\section*{Raman overtone intensity from electrical and mechanical anharmonicity}

\subsection*{Result}

A vibration has a dimensionless coordinate $q$ that increases on stretching, with $[q,p]=i$. Energies are in wavenumbers, and $H=\tfrac12\omega p^2+V$. The potential and one component of the polarizability are
\begin{equation}\label{eq:model}
V=\tfrac12\omega q^2+\tfrac16\phi q^3,\qquad
\alpha=\alpha_0+\alpha' q+\tfrac12\alpha'' q^2 .
\end{equation}
The mechanical anharmonicity $\phi/\omega$ and the electrical anharmonicity $\eta=\alpha''/\alpha'$ are both treated as small quantities of first order. To leading order,
\begin{equation}\label{eq:result}
\langle2|\alpha|0\rangle=\frac{1}{2\sqrt2}\left(\alpha''+\frac{\alpha'\phi}{3\omega}\right),\qquad
R\equiv\left|\frac{\langle2|\alpha|0\rangle}{\langle1|\alpha|0\rangle}\right|^2
=\frac14\left(\eta+\frac{\phi}{3\omega}\right)^2 .
\end{equation}
In Placzek's theory (nondegenerate electronic ground state, excitation far from resonance), $R$ is the Stokes intensity ratio of overtone to fundamental for this component, after each line is divided by the fourth power of its scattered wavenumber.

The Morse potential, with $b>0$, and its bound levels are
\begin{equation}\label{eq:morse}
V_M=\frac{\omega}{2b^2}\left(1-e^{-bq}\right)^2,\qquad
E_v=\omega\left(v+\tfrac12\right)-\omega x_e\left(v+\tfrac12\right)^2,\qquad x_e=\frac{b^2}{2}.
\end{equation}
For this potential and a linear polarizability, $R=x_e/2$ to leading order.

\subsection*{A wrong attempt}

The following calculation for a Morse bond with $\eta=0$ is wrong. Expand the potential,
\begin{equation}\label{eq:expand}
V_M=\tfrac12\omega q^2-\tfrac12\omega b\,q^3+\dots,
\end{equation}
read off the ``cubic constant'',
\begin{equation}\label{eq:fault}
\phi=-\tfrac12\omega b\qquad\text{(wrong)},
\end{equation}
and insert it in Eq.~\eqref{eq:result}:
\begin{equation}\label{eq:wrong}
R_{\mathrm{wrong}}=\frac14\left(\frac b6\right)^2=\frac{x_e}{72}\qquad\text{(wrong)}.
\end{equation}

\subsection*{The symptom}

By Ehrenfest's theorem the mean force vanishes in a bound stationary state. The perturbed ground state, Eq.~\eqref{eq:ground} below, has $\langle q\rangle=-\phi/(4\omega)$ and $\langle q^2\rangle=\tfrac12$ through first order. Its mean Morse gradient is therefore
\begin{equation}\label{eq:force}
\left\langle\frac{dV_M}{dq}\right\rangle
=\omega\langle q\rangle-\tfrac32\omega b\langle q^2\rangle
=-\frac{\phi}{4}-\frac{3\omega b}{4}.
\end{equation}
With Eq.~\eqref{eq:fault} this equals $-5\omega b/8$. A force survives at the very order being calculated, so the state used in the attempt is not the Morse ground state to that order.

\subsection*{The faulty line}

The fault is Eq.~\eqref{eq:fault}. The cubic term can be written as $kq^3$ or as $\phi q^3/6$: $k$ is the power-series coefficient, whereas $\phi=6k$ is the third derivative of the potential at its minimum. The attempt read $k$ from Eq.~\eqref{eq:expand} and used it in a formula written for $\phi$. The correct constants are
\begin{equation}\label{eq:constants}
k=-\tfrac12\omega b,\qquad \phi=-3\omega b,
\end{equation}
and this $\phi$ makes Eq.~\eqref{eq:force} vanish.

\subsection*{The mended derivation}

Write $|n)$ for the harmonic states, with phases chosen so that $q=(a+a^\dagger)/\sqrt2$ has non-negative elements. The ladder operators give
\begin{equation}
\begin{aligned}
(n+1|q|n)&=\sqrt{\frac{n+1}{2}}, &\quad (2|q^2|0)&=\frac1{\sqrt2},\\
(n+1|q^3|n)&=3\left(\frac{n+1}{2}\right)^{3/2}, &\quad
(n+3|q^3|n)&=\sqrt{\frac{(n+1)(n+2)(n+3)}{8}} .
\end{aligned}
\end{equation}
First-order perturbation theory adds to $|n)$ each state $|m)$, $m\ne n$, with coefficient $\phi\,(m|q^3|n)/[6\omega(n-m)]$. Hence
\begin{equation}\label{eq:ground}
|0\rangle=|0)-\frac{\phi}{6\omega}\left[\frac{3\sqrt2}{4}\,|1)+\frac{\sqrt3}{6}\,|3)\right],
\end{equation}
\begin{equation}
|2\rangle=|2)+\frac{\phi}{6\omega}\left[3\,|1)-\frac{9\sqrt6}{4}\,|3)-\frac{\sqrt{30}}{6}\,|5)\right].
\end{equation}
The constant $\alpha_0$ drops out by orthogonality. The linear term connects the $|1)$ admixture of $|2\rangle$ to $|0)$, and both admixtures of $|0\rangle$ to $|2)$:
\begin{equation}
\langle2|q|0\rangle=\frac{\phi}{6\omega}\left[\frac{3}{\sqrt2}-\frac{3\sqrt2}{4}-\frac{\sqrt3}{6}\sqrt{\frac32}\right]
=\frac{\phi}{6\sqrt2\,\omega}.
\end{equation}
The quadratic term contributes $\tfrac12\alpha''(2|q^2|0)=\alpha''/(2\sqrt2)$. Adding $\alpha'\langle2|q|0\rangle$ gives the overtone element in Eq.~\eqref{eq:result}. Parity forbids a first-order correction to $\langle1|\alpha|0\rangle=\alpha'/\sqrt2$, and division gives $R$.

The quartic and higher Morse terms are of second or higher order in $b$, so they leave these first-order amplitudes unchanged. With Eq.~\eqref{eq:constants},
\begin{equation}\label{eq:mended}
R=\frac14\left(\eta+\frac{2k}{\omega}\right)^2=\frac14(\eta-b)^2,
\end{equation}
which is $b^2/4=x_e/2$ at $\eta=0$.

\subsection*{Size of the error for a C--H bond}

Model one C--H bond of CH$_4$ as a local Morse oscillator, uncoupled from the other vibrations, with assumed parameters $\omega=$ 3000 cm$^{-1}$ and $x_e=$ 0.02. All numbers below belong to this model. Here $b=$ 0.200, $k=$ -300 cm$^{-1}$ and $\phi=$ -1800 cm$^{-1}$.

For a linear polarizability the correct formula gives $R=$ 0.0100 and the attempt gives 2.78 × 10⁻⁴, too small by a factor of 36. An independent check uses the Morse eigenfunctions
\begin{equation}
\psi_v\propto z^{s/2}e^{-z/2}L_v^{(s)}(z),\qquad z=\frac{e^{-bq}}{x_e},\qquad s=\frac1{x_e}-2v-1,
\end{equation}
where $L_v^{(s)}$ is an associated Laguerre polynomial. Numerical integration of $q$ between the normalized functions gives $R=$ 0.0104.

With electrical anharmonicity the slip gives $R_{\mathrm{wrong}}=(\eta-b/6)^2/4$. For assumed values of $\eta$ the comparison with Eq.~\eqref{eq:mended} is:

\begin{center}
\begin{tabular}{cccc}
$\eta$ & $R$ & $R_{\mathrm{wrong}}$ & $R/R_{\mathrm{wrong}}$\\
\hline
−0.1 & 0.0225 & 0.00444 & 5.06\\
0 & 0.0100 & 2.78 × 10⁻⁴ & 36\\
0.1 & 0.00250 & 0.00111 & 2.25\\
0.15 & 6.25 × 10⁻⁴ & 0.00340 & 0.184
\end{tabular}
\end{center}

The two amplitudes add before squaring, so the error can have either sign and no constant factor repairs it. The leading-order overtone vanishes at $\eta=b$, whereas the slip puts this zero at $\eta=b/6$. Conversely, a given $R$ implies $\eta=b\pm2\sqrt R$, and the slip lowers each of these roots by $5b/6=$ 0.167.

The parabolas $R$ and $R_{\mathrm{wrong}}$, plotted against $\eta$ at fixed $b=$ 0.200, cross only once, at $\eta=7b/12=$ 0.117, midway between their zeros. They have the same shape, but the wrong one is displaced by $5b/6$ toward smaller $\eta$. The slip therefore makes the overtone too weak to the left of the crossing and too strong to the right of it.

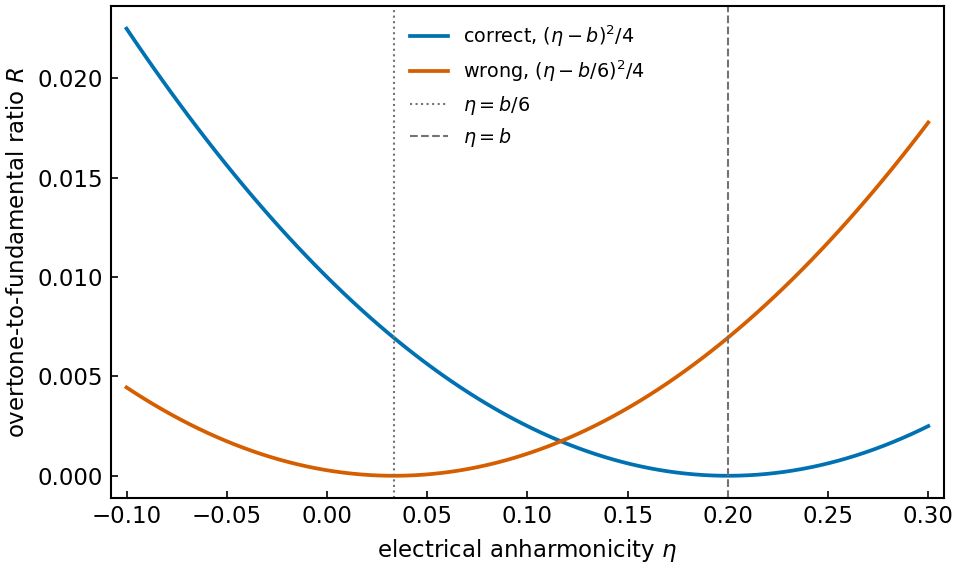

